Induced currents without a fixed gauge origin: the CTOCD-DZ current density

1. Premises and result

A magnetic field induces a circulating electron current in a molecule, and the field of that current shields the nuclei. The current is calculated from a vector potential that contains an arbitrary point, the gauge origin. Two methods are used below to reach a formula that contains no such point.

Units are SI. The electrons have charge −e (e > 0) and mass m. They move independently under H₀ = p²/2m + V(r), where p = −iħ∇ and V is real, local and independent of the field. Spin enters through the double occupancy of each occupied orbital.

The eigenfunctions φ_n of H₀ are real, orthonormal and complete, with energies ε_n. The index v runs over the occupied orbitals, which are bound, and c over the empty ones, any continuum included. The indices n and l run over both sets. A gap separates the sets, so Δ_cv = ε_c − ε_v is positive. The electron density is ρ = 2Σ_v φ_v².

The field is uniform, of strength B > 0 along the unit vector ẑ, and j is the conventional current density to first order in B. Cylindrical coordinates are s, θ and z, with the unit vector θ̂ pointing counterclockwise as seen from +z. A current is called paratropic if its magnetic moment

M = ½ ∫ (r × j)_z d³r

is positive, and diatropic if M is negative.

Write Λ = x∂_y − y∂_x, so that the angular momentum is L_z = −iħΛ. For a fixed point d, define

D(d) = Λ − d_x ∂_y + d_y ∂_x,   (1)

so that −iħD(d) = L_z − (d × p)_z. Integration by parts shows that the real matrix elements D_nl(d) = ⟨n|D(d)|l⟩ are antisymmetric: D_nl = −D_ln. Define also the vector field w_vn = φ_v∇φ_n − φ_n∇φ_v and the constants

ω = eB/2m,   K = 2eħ²ω/m = e²ħ²B/m².

The result to be derived is

j(r) = −K Σ_v Σ_c D_cv(r) w_vc(r)/Δ_cv,   (2)

D_cv(r) = ⟨c|Λ|v⟩ − x⟨c|∂_y|v⟩ + y⟨c|∂_x|v⟩.

The three brackets are constants, and x and y are the coordinates of the point where the current is wanted. Equation (2) is called the CTOCD-DZ current, for "continuous transformation of the origin of the current density, diamagnetic zero". It is also called ipsocentric, because each point serves as its own gauge origin. The terms with a given v define the current of that orbital.

2. First derivation: perturbed orbitals and a movable origin

Step 1. Choose the vector potential A_d = ½Bẑ × (r − d), with a fixed gauge origin d. Its divergence is zero, so expanding (p + eA_d)²/2m + V to first order gives

H = H₀ + (e/m)A_d·p = H₀ − iħωD(d).   (3)

Step 2. The perturbation is imaginary, so the perturbed orbital has the form ψ_v = φ_v + i f_v with real f_v. Rayleigh–Schrödinger perturbation theory gives

f_v = ħω Σ_n φ_n D_nv(d)/(ε_n − ε_v).   (4)

The sum omits orbitals with the same energy as v. Within such a degenerate level, which is fully occupied, the field produces a unitary mixing of the orbitals. That mixing leaves Σ_v ψ_v(r)ψ_v*(r′) unchanged, and therefore leaves the total current unchanged.

By (1), f_v is linear in d:

f_v = f_v[Λ] − d_x f_v[∂_y] + d_y f_v[∂_x],

where f_v[O] is (4) with the operator O in place of D. One first-order function for L_z and two for d × p thus give the response for every origin.

Step 3. With two electrons in each orbital, the current density is

j = −(2e/m) Σ_v Re[ψ_v*(p + eA_d)ψ_v].

Real orbitals carry no current at zero field. The first-order terms are

j = −(2eħ/m) Σ_v (φ_v∇f_v − f_v∇φ_v) − (e²/m)ρA_d.   (5)

The last term is called the diamagnetic current.

Step 4. Inserting (4) turns the sum in (5) into −K Σ_v Σ_n T_nv, with

T_nv = D_nv(d) w_vn/(ε_n − ε_v).

Exchanging n and v reverses the signs of D, of w and of the denominator, so T_vn = −T_nv. When both orbitals are occupied, both terms occur in the sum and cancel at every point. What remains is

j(r) = −K Σ_v Σ_c D_cv(d) w_vc(r)/Δ_cv − (e²/m)ρ(r)A_d(r).   (6)

Step 5. A change of origin is a gauge transformation: A_d = A₀ + ∇χ, with χ = −½B(ẑ × d)·r and A₀ the potential for d = 0. For any function ψ,

(p + eA_d) exp(−ieχ/ħ)ψ = exp(−ieχ/ħ)(p + eA₀)ψ.

The phase factor commutes with the local potential V. It therefore carries the orbitals for origin 0 into those for origin d, and it drops out of the current. The value of (6) at a given point r is thus the same for every d.

Step 6. We may then use a different d for each point, and we take d = r. Since A_d vanishes at its own origin, the diamagnetic term of (6) is zero and (6) becomes (2).

The order of operations matters. The gradients in (5) were taken at fixed d, and d = r is set afterwards. Setting it inside f_v beforehand would let the gradient act on d_x and d_y and add terms that are absent from (5).

3. Second derivation: Green function and contour integral

This route keeps the gauge arbitrary and forms no perturbed orbitals.

Step 1. Let A be any vector potential of the field, and H = (p + eA)²/2m + V. The Green function at complex energy E obeys

(E − H)G(r, r′) = δ(r − r′),

where all operators act on r. Its poles lie at the energy levels. Take a counterclockwise contour that encloses the occupied levels and crosses the real axis in the gap. The residue theorem gives the density matrix for one spin direction, and from it the current:

γ(r, r′) = (1/2πi) ∮ G dE,
j(r) = −(2e/m) Re[(p + eA)γ(r, r′)] at r′ = r.   (7)

Step 2. Let W(r, r′) be the integral of A along the straight line from r′ to r. Any A of this field can be written as ½Bẑ × r + ∇χ with some function χ, so

W = ½B(ẑ × r′)·r + χ(r) − χ(r′),
A(r) − ∇W = ½Bẑ × (r − r′).   (8)

The gauge function has disappeared from the second line. Now factor out the Peierls phase by writing G = exp(−ieW/ħ) g. Then

(p + eA)G = exp(−ieW/ħ) Πg,   Π = p + ½eBẑ × (r − r′).

Because W = 0 at r = r′, the phase leaves the delta function unchanged, and

(E − Π²/2m − V)g = δ(r − r′).   (9)

This equation contains B and the separation r − r′, but no gauge origin. At r′ = r the phase factor is 1 and Π reduces to p. The current (7) is therefore obtained by applying p to the contour integral of g, with no diamagnetic term.

Step 3. Expand g = g₀ + g₁ in powers of B. To first order Π²/2m = p²/2m − iħωD(r′), so (9) separates into

(E − H₀)g₀ = δ(r − r′),   (E − H₀)g₁ = −iħωD(r′)g₀.

Completeness gives g₀ = Σ_l φ_l(r)φ_l(r′)/(E − ε_l). Expanding g₁ in the functions φ_n(r) then gives

g₁ = −iħω Σ_n Σ_l φ_n(r) D_nl(r′) φ_l(r′)/[(E − ε_n)(E − ε_l)].   (10)

Step 4. The contour integral of 1/[(E − ε_n)(E − ε_l)], divided by 2πi, has four cases.

• Both levels are empty. No pole is enclosed, and the result is zero.
• Both are occupied, with different energies. The residues 1/(ε_n − ε_l) and 1/(ε_l − ε_n) cancel.
• Both are occupied, with equal energies. The double pole has zero residue.
• One is occupied and one is empty. The single enclosed residue is −1/Δ_cv.

The occupied–occupied terms have vanished, degenerate ones included. The last case occurs twice, as (n, l) = (c, v) and as (v, c). With D_vc = −D_cv, the contour integral of g₁ divided by 2πi is

γ₁ = iħω Σ_v Σ_c D_cv(r′) [φ_c(r)φ_v(r′) − φ_v(r)φ_c(r′)]/Δ_cv.   (11)

Step 5. The zeroth-order density matrix is real and carries no current. Apply p = −iħ∇ to (11). The gradient acts on r and leaves D_cv(r′) alone. Setting r′ = r turns the gradient of the square bracket into w_vc, so

j(r) = −(2eħ²ω/m) Σ_v Σ_c D_cv(r) w_vc(r)/Δ_cv,

which is (2).

4. Consequences

Origin independence in any basis. The coefficient in (2) can be written as

D_cv(r) = ∫ φ_c(r′) [(r′ − r) × ∇′]_z φ_v(r′) d³r′.   (12)

It involves the coordinates through the orbitals and the difference r′ − r, so moving the coordinate origin leaves it unchanged at each physical point. This argument does not use completeness. It holds term by term when the orbitals come from diagonalising H₀ in any field-independent basis attached to the molecule.

The shielding at a point Q is minus the induced field divided by the applied field. The Biot–Savart law gives its zz component as

σ(Q) = −(μ₀/4πB) ∫ [j(r) × (Q − r)]_z/|Q − r|³ d³r.   (13)

The kernel depends on the difference Q − r, so the shielding is origin independent in any such basis. The other tensor components follow in the same way.

Selection rules. Place the coordinate origin at a point left fixed by the symmetry operations of V, and split (2) into a rotational and a translational part:

j_rot = −K Σ_v Σ_c ⟨c|Λ|v⟩ w_vc/Δ_cv,
j_tr = K Σ_v Σ_c (x⟨c|∂_y|v⟩ − y⟨c|∂_x|v⟩) w_vc/Δ_cv.   (14)

An integral over all space vanishes unless its integrand has a totally symmetric part. A transition v → c can therefore contribute to j_rot only if φ_vφ_c contains the symmetry of a rotation about z. It can contribute to j_tr only if φ_vφ_c contains the symmetry of a translation along x or y.

Sense of the rotational current. We have (r × w_vc)_z = φ_vΛφ_c − φ_cΛφ_v, whose integral is −2⟨c|Λ|v⟩. Hence

M_rot = K Σ_v Σ_c ⟨c|Λ|v⟩²/Δ_cv.   (15)

Every nonzero term of j_rot is paratropic.

Sense of the translational current. At d = 0, the first term of (6) is j_rot. With a complete set of orbitals (6) equals (2), so

j_tr = −(e²/m)ρA₀ = −(e²B/2m) ρ s θ̂.   (16)

The translational transitions together are thus diatropic. They reproduce the diamagnetic current that was removed as a separate term.

5. The four-electron current of a benzene model

Model the π system of benzene by six electrons in a basis of six equivalent functions, one at each corner of a regular hexagon perpendicular to z. The orbitals can be combined into functions that acquire a factor exp(ikπ/3) when θ increases by π/3, with k = 0, ±1, ±2, 3. Assume that the energy rises with |k|. Then k = 0 and ±1 are occupied. The pair k = ±1 is the highest occupied level (HOMO), and k = ±2 is the lowest empty one.

The operator Λ commutes with the rotation and conserves k, so no rotational transition reaches an empty orbital. The operators ∂_x ± i∂_y change k by ±1, modulo 6. From k = 0 they lead to the occupied pair, and those terms cancel. The sole surviving transitions are |k| = 1 → 2: in this basis the four HOMO electrons carry the whole π current.

To find its size, make V axially symmetric and give all orbitals one real profile u(s, z), which vanishes on the axis and obeys ∫u² s ds dz = 1. The real orbitals for k = 1 and 2 are

C_k = u cos(kθ)/√π,   S_k = u sin(kθ)/√π.

Define the averages of 1/s and 1/s²,

κ₁ = ∫u² ds dz,   κ₂ = ∫(u²/s) ds dz.

The levels differ by their angular kinetic energy ħ²k²κ₂/2m, so Δ = 3ħ²κ₂/2m.

Use ∂_x = cos θ ∂_s − (sin θ/s)∂_θ and ∂_y = sin θ ∂_s + (cos θ/s)∂_θ. Integration by parts gives ∫u(∂_s u) s ds dz = −κ₁/2, and the nonzero matrix elements are

⟨C₂|∂_x|C₁⟩ = ⟨S₂|∂_x|S₁⟩ = ⟨S₂|∂_y|C₁⟩ = −3κ₁/4,
⟨C₂|∂_y|S₁⟩ = 3κ₁/4.

With D_cv in units of 3κ₁s/4 and w_vc in units of u²θ̂/(πs), the four transitions give

C₁ → C₂:  D = −sin θ,  w = sin θ cos 2θ − 2 cos θ sin 2θ
S₁ → S₂:  D = −sin θ,  w = 2 sin θ cos 2θ − cos θ sin 2θ
C₁ → S₂:  D = cos θ,  w = 2 cos θ cos 2θ + sin θ sin 2θ
S₁ → C₂:  D = −cos θ,  w = −cos θ cos 2θ − 2 sin θ sin 2θ

The first two w add to −3 sin θ, and the third minus the fourth is 3 cos θ. The products Dw therefore add to 3, which is 9κ₁u²θ̂/(4π) in full units. Equation (2) gives the current density, and integration over s and z gives the ring current:

j = −(3e²B/2πm)(κ₁/κ₂) u² θ̂,
I = −(3e²B/2πm) κ₁²/κ₂.   (17)

The current is diatropic. For a thin ring of radius R, κ₁ = 1/R and κ₂ = 1/R², so I = −6e²B/(4πm). This is what (16) gives for the density of all six electrons, although (2) assigns it to four.

For an assumed radius of 0.14 nm and a field of 1 T, the thin-ring model has Δ = 5.83 eV and I = −13.5 nA. At a distance ξR from the centre, in the ring plane, (13) becomes

σ = −(μ₀I/4πBR) ∫ (1 − ξ cos θ)/(1 + ξ² − 2ξ cos θ)^(3/2) dθ,

with θ running from 0 to 2π. The model's shielding is 60.4 parts per million at the centre and −8.07 parts per million at 0.25 nm from it. The induced field opposes the applied field at the first point and reinforces it at the second.

A rotational transition appears if the ring holds four electrons, with C₁ occupied and S₁ empty. Assume that S₁ is raised above C₁ by an energy δ with no change in the orbital shapes. Then ⟨S₁|Λ|C₁⟩ = −1 and w = u²θ̂/(πs), so this transition carries the paratropic current Kκ₂/(πδ). For the same thin ring and field and an assumed δ of 2 eV, it is 17.4 nA.

6. The sign of a single translational transition

A model semiconductor quantum dot allows the sum in (2) to be done without truncation. Put six electrons in the two-dimensional potential V = ½mΩ²s², where m is now an effective mass. Measure lengths in units of ℓ = √(ħ/mΩ), and let η = exp(−s²/2)/√π.

The occupied orbitals are η and the HOMO pair φ_x = √2 xη and φ_y = √2 yη. The next shell lies ħΩ above the HOMO. It contains φ_C = (x² − y²)η and φ_S = 2xyη, with |k| = 2, and φ₀ = (1 − s²)η, with k = 0.

The operator Λ keeps each orbital within its shell, so j_rot = 0. The derivatives of η lie in the occupied space, and those of the HOMO pair are

∂_xφ_x = (η + φ₀ − φ_C)/√2,
∂_yφ_y = (η + φ₀ + φ_C)/√2,
∂_yφ_x = ∂_xφ_y = −φ_S/√2.

Four electrons again carry the whole current. Inserting these coefficients in (2) gives a sheet current equal to −(e²B/mℓ)θ̂ times the sum of two parts:

3s³η² from the transitions to |k| = 2,
s(1 − s²)η² from the transitions to φ₀.

Their sum is s(1 + 2s²)η² = sρ/2, in agreement with (16). Integration over s gives I = −3e²B/(2πm). For an assumed effective mass of 0.2 times the free-electron mass, the model dot carries −67.3 nA at 1 T.

The moments of the two parts are −3 and +1/2, in units of e²Bℓ²/m. The transitions to φ₀ are translational and yet paratropic. The diatropic rule thus holds for the complete translational sum, and for the |k| = 1 → 2 transitions of both models, but it does not hold for every translational transition separately.

Where in the dot does the paratropic current flow? The plot shows the two parts of the sheet current and their sum against s, in units of e²B/(mℓ), with negative values circulating in the diatropic sense. The part from the transitions to φ₀ changes sign at s = 1 and is paratropic farther out, but there the transitions to |k| = 2 outweigh it, so the sum is diatropic at every radius.

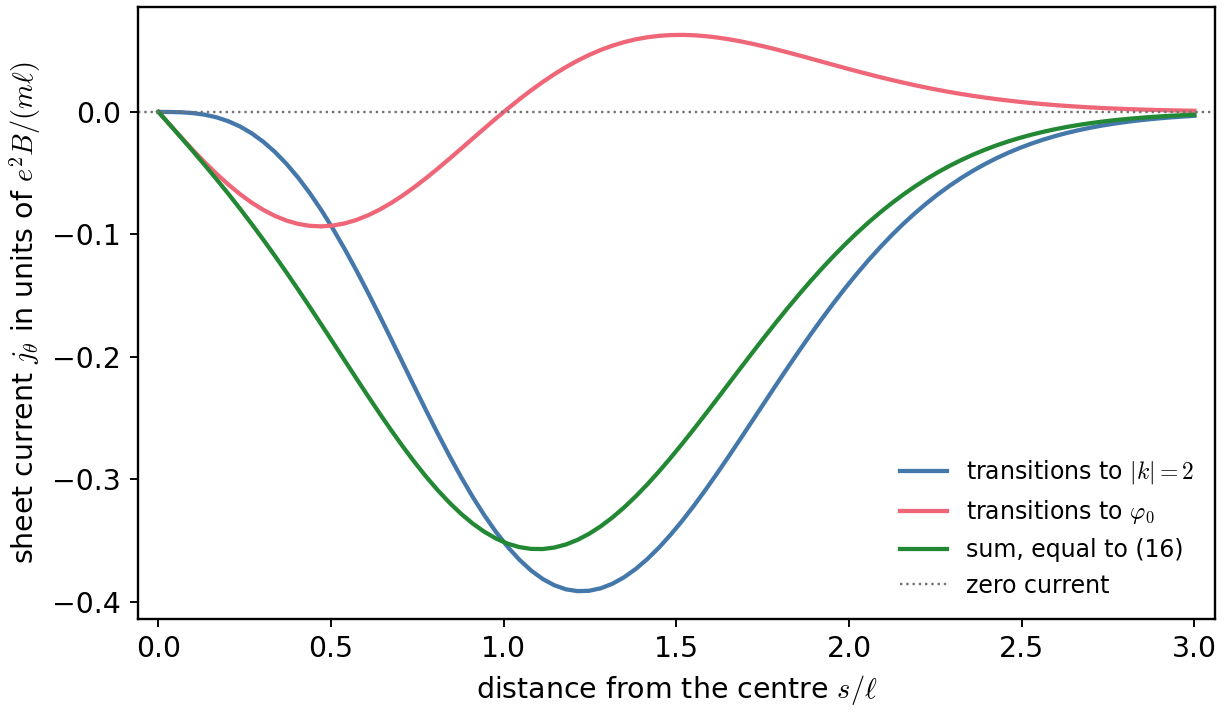

7. What each route assumes

Both routes assume independent electrons in a real, local, field-independent potential, doubly occupied orbitals below a gap, and a uniform field treated to first order.

The first route works in the family of gauges A_d and assumes that each occupied orbital can be expanded in B. Degenerate levels need the separate argument of unitary mixing. Steps 1 to 4, including the occupied–occupied cancellation, also hold in a finite basis. Locality of V and completeness enter at step 5, because the phase factor must commute with V and must not lead out of the space spanned by the orbitals.

The second route allows any gauge and needs no special argument for degeneracy. It assumes that the contour stays in the gap as the field is switched on, and that g can be expanded in B at fixed r and r′. Uniformity of the field enters in (8), locality of V in (9), and completeness in the expansions of g₀ and g₁.

In a finite basis, (2) is therefore the definition of an approximate current. It keeps its origin independence, its selection rules (if the basis has the symmetry of V) and the sign of (15), none of which used completeness. It need not satisfy (16). In the ring model, the ring current I in (17) is κ₁²/κ₂ times the ring current that (16) gives, and the Cauchy–Schwarz inequality makes this factor smaller than 1 for any profile of nonzero radial width.